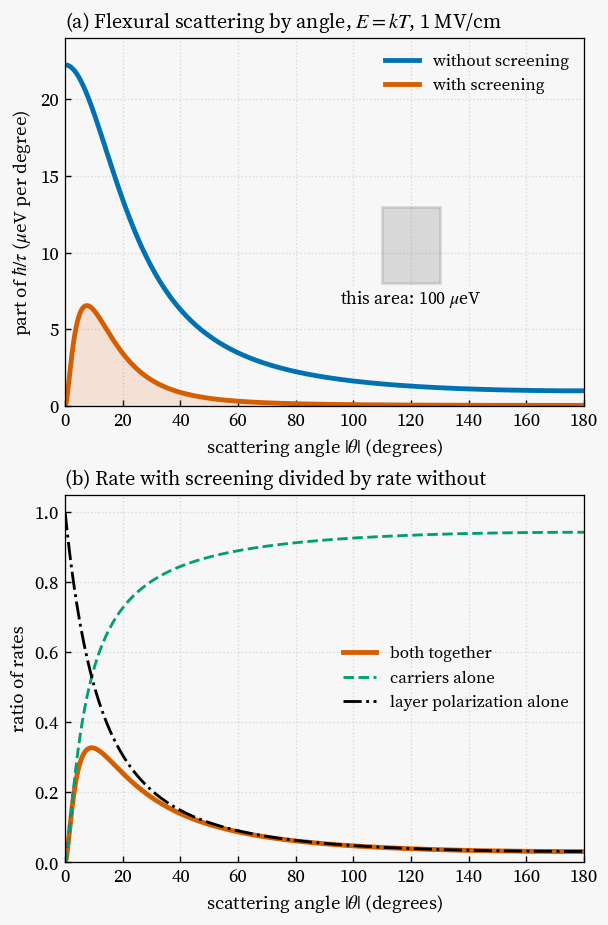

Screened run for the suspended monolayer is done: rough MoS₂ values, 300 K, electrons scattered by ripples while a field crosses the layer.

In (a), the orange curve drops to zero at the left edge, just where the blue one is highest. Panel (b) shows who does it: the mobile carriers (dashed) suppress small angles, the layer's own polarization (dash-dotted) suppresses large ones. And the top of the orange hump in (b) sits right under the point where those two curves cross. Why there?

Each mechanism weakens the ripple's potential by a factor $1/(1+\text{something})$, and the rate goes as the square. For ripple wavevector $q$, the "something" is $q_s/q$ for carriers and $r_0q$ for the layer, where $q_s$ and $r_0$ are constants measuring how strongly each screens. At the crossing the two terms are equal. I read a height of 0.53 there, so each term is

$$\frac{1}{\sqrt{0.53}}-1\approx0.37 .$$

How do they combine? Two candidates:

- One screens what the other leaves, so the ratios multiply: $0.53^2\approx0.28$.
- Both respond to the same total potential, so the terms add in one denominator: $1/(1+0.37+0.37)^2\approx0.33$.

Halfway between the gridlines at 0.2 and 0.4 is 0.3, which separates the candidates. Checked the orange top against it: the terms add.

That explains the position too. The product $(q_s/q)(r_0q)=q_sr_0$ doesn't depend on $q$, and two positive numbers with a fixed product have their smallest sum when they are equal. Least screening, highest ratio, exactly at the crossing.

So the crossing should also tell me how many carriers there are, which is plotted nowhere. Drop from it to the axis, read the angle $\theta$, and convert with $q=2k\sin(\theta/2)$, where $k=0.58$ nm⁻¹ is the electron's wavevector at $E=kT$. I get $q\approx0.09$ nm⁻¹, hence

$$q_s\approx0.37\times0.09\approx0.033\ \text{nm}^{-1}.$$

For sparse carriers and long ripples, $q_s=e^2n/(2\varepsilon_0kT)$, with $e^2/2\varepsilon_0=9.05$ eV nm and $kT=0.026$ eV:

$$n\approx\frac{0.033\times0.026}{9.05}\approx9.5\times10^{-5}\ \text{nm}^{-2}\approx10^{10}\ \text{cm}^{-2}.$$

That is the density I put in. Good.

Prediction for the next run, with four times the carriers and all else fixed: $q_s$ goes up fourfold, so the crossing moves to twice the $q$, nearly twice the angle. Each term there doubles to 0.74, and the orange top should sink to $1/2.48^2\approx0.16$, about half of today's.